# A double dot at the Fermi edge: negative probability from the Redfield equation

## Problem

Two identical quantum dots, L and R, are joined by a tunnel coupling $t_c>0$. Dot L also exchanges electrons with one metallic lead. All electrons have the same spin, and each dot has one orbital. The lead is in equilibrium with chemical potential $\mu$, and its tunnel rate $\Gamma$ is independent of energy over a band whose edges are taken to infinity.

Data of the model:

- temperature $T$ = 0.1 K
- dot level measured from the Fermi edge, $\varepsilon_0-\mu$ = 0.005 meV (assumed)
- tunnel coupling $t_c$ = 0.015 meV (assumed)
- tunnel rate $\Gamma$ = 10⁸ s⁻¹ (assumed)

At $t=0$ the dots are empty. Use the Redfield equation with its memory integral extended to infinity and without the secular approximation. Find the one-electron orbital whose occupation probability has the lowest initial slope, and compute that slope.

## Solution

**1. Dot levels.** With $H_S=\varepsilon_0(n_L+n_R)-t_c(c_L^\dagger c_R+c_R^\dagger c_L)$, the eigenorbitals are

$$c_{1}^\dagger=\frac{c_L^\dagger+c_R^\dagger}{\sqrt2},\quad c_{2}^\dagger=\frac{c_L^\dagger-c_R^\dagger}{\sqrt2},\quad e_{1}=\varepsilon_0-t_c,\quad e_2=\varepsilon_0+t_c .$$

Hence $c_L=(c_1+c_2)/\sqrt2$: the lead couples to both levels through one operator.

**2. Filling from the empty state.** The coupling is $H_T=\sum_k t_k(c_L^\dagger b_k+b_k^\dagger c_L)$, with real $t_k$. To second order,

$$\dot\rho=-\frac{i}{\hbar}[H_S,\rho]-\frac1{\hbar^2}\int_0^\infty d\tau\,\mathrm{Tr}_B\,[H_T,[H_T(-\tau),\rho\otimes\rho_B]] .$$

Insert $\rho=|0\rangle\langle0|$. The first commutator vanishes for this state. Terms with both $H_T$ factors on the same side of $\rho$ return the dots to the empty state. Terms with one factor on each side create one electron. Since $c_j^\dagger(-\tau)=c_j^\dagger e^{-ie_j\tau/\hbar}$, the one-electron block obeys

$$\dot\rho_{ij}(0)=K_{ij}=\tfrac12\left[G(e_i)+G(e_j)^*\right],$$

$$G(e)=\frac1{\hbar^2}\int_0^\infty d\tau\sum_k t_k^2 f(\varepsilon_k)\,e^{i(\varepsilon_k-e)\tau/\hbar},$$

where $f(\varepsilon)=1/(e^{(\varepsilon-\mu)/k_BT}+1)$. This $K$ is the Kossakowski matrix for electrons entering the dots.

**3. Lead function.** Put $\Gamma=(2\pi/\hbar)\sum_k t_k^2\,\delta(\varepsilon-\varepsilon_k)$. The half-sided time integral gives a delta function and a principal value:

$$G(e)=\frac{\Gamma f(e)}2+iS(e),\qquad S(e)=\frac{\Gamma}{2\pi}\,\mathrm P\!\!\int d\varepsilon\,\frac{f(\varepsilon)}{\varepsilon-e}.$$

$K$ contains $S$ through the difference $S(e_1)-S(e_2)=\Gamma s$, which stays finite as the band edges go to infinity. With $x=(\varepsilon-\mu)/k_BT$ and $x_j=(e_j-\mu)/k_BT$, integration by parts yields

$$s=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{dx}{4\cosh^2(x/2)}\,\ln\left|\frac{x-x_1}{x-x_2}\right| .$$

**4. Sign of the determinant.** Writing $f_j=f(e_j)$,

$$K=\frac{\Gamma}{2}\begin{pmatrix}f_1&\frac{f_1+f_2}2+is\\[2pt]\frac{f_1+f_2}2-is&f_2\end{pmatrix},\qquad
\det K=-\frac{\Gamma^2}{4}\left[\frac{(f_1-f_2)^2}{4}+s^2\right].$$

Because $f$ decreases strictly and $e_1<e_2$, the determinant is negative. One eigenvalue is therefore positive and the other negative:

$$\lambda_\pm=\frac\Gamma4\left[f_1+f_2\pm\sqrt{2(f_1^2+f_2^2)+4s^2}\,\right].$$

**5. Numbers.** The thermal energy is $k_BT$ = 0.00862 meV.

| Quantity | Level 1 | Level 2 |
|---|---|---|
| $e_j-\mu$ (meV) | −0.0100 | 0.0200 |
| $x_j$ | −1.16 | 2.32 |
| $f_j$ | 0.761 | 0.0894 |
| $K_{jj}=\Gamma f_j/2$ (s⁻¹) | 3.81 × 10⁷ | 4.47 × 10⁶ |

The integral gives $s$ = −0.0805, so $|K_{12}|$ = 2.16 × 10⁷ s⁻¹. The eigenvalues are

- $\lambda_+$ = 4.87 × 10⁷ s⁻¹
- $\lambda_-$ = −6.13 × 10⁶ s⁻¹

**6. The orbital.** For a normalized orbital $|\phi\rangle=v_1|1\rangle+v_2|2\rangle$, the probability $p_\phi=\langle\phi|\rho|\phi\rangle$ starts at zero with slope $v^\dagger Kv$. Its minimum is $\lambda_-$, reached at the eigenvector

$$v\propto\begin{pmatrix}K_{12}\\ \lambda_--K_{11}\end{pmatrix}.$$

Its weights are $|v_1|^2$ = 0.193 and $|v_2|^2$ = 0.807. The phase of $v_1$ relative to $-v_2$ is $\arctan[2s/(f_1+f_2)]$ = −0.187 rad.

As a check, the slope splits into level and coherence parts:

$$\dot p_\phi(0)=|v_1|^2K_{11}+|v_2|^2K_{22}-2|v_1v_2||K_{12}| .$$

The first two terms sum to 1.10 × 10⁷ s⁻¹, and the last term contributes −1.71 × 10⁷ s⁻¹. Their sum is $\lambda_-$.

The initial slope is positive for either level alone but negative over a range of superpositions, while its level part stays positive throughout. Plotted are both slopes for the orbitals $v_1=e^{i\chi}\cos\theta$, $v_2=-\sin\theta$, from level 1 at $\theta=0$ to level 2 at $\theta=\pi/2$, with the phase held at $\chi=\arctan[2s/(f_1+f_2)]$. The other parameters are fixed at $T$ = 0.1 K, $\varepsilon_0-\mu$ = 0.005 meV, $t_c$ = 0.015 meV and $\Gamma$ = 10⁸ s⁻¹.

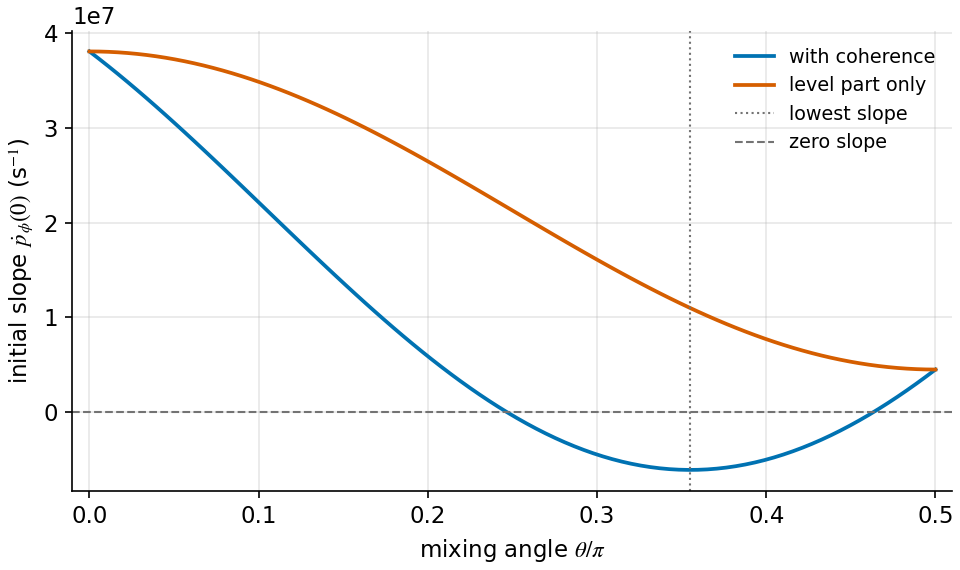

## Result

The lowest initial slope is **$\dot p_\phi(0)=\lambda_-$ = −6.13 × 10⁶ s⁻¹**. Since $p_\phi(0)=0$, this probability is negative at sufficiently short times $t>0$, and $\rho(t)$ is then no density matrix.

Both level populations start with positive slopes $K_{11}$ and $K_{22}$; the negative value comes from the coherence between them. The ratio $\lambda_-/\Gamma$ = −0.0613 does not contain $\Gamma$, so a smaller tunnel rate reduces the slope in proportion but leaves its sign unchanged.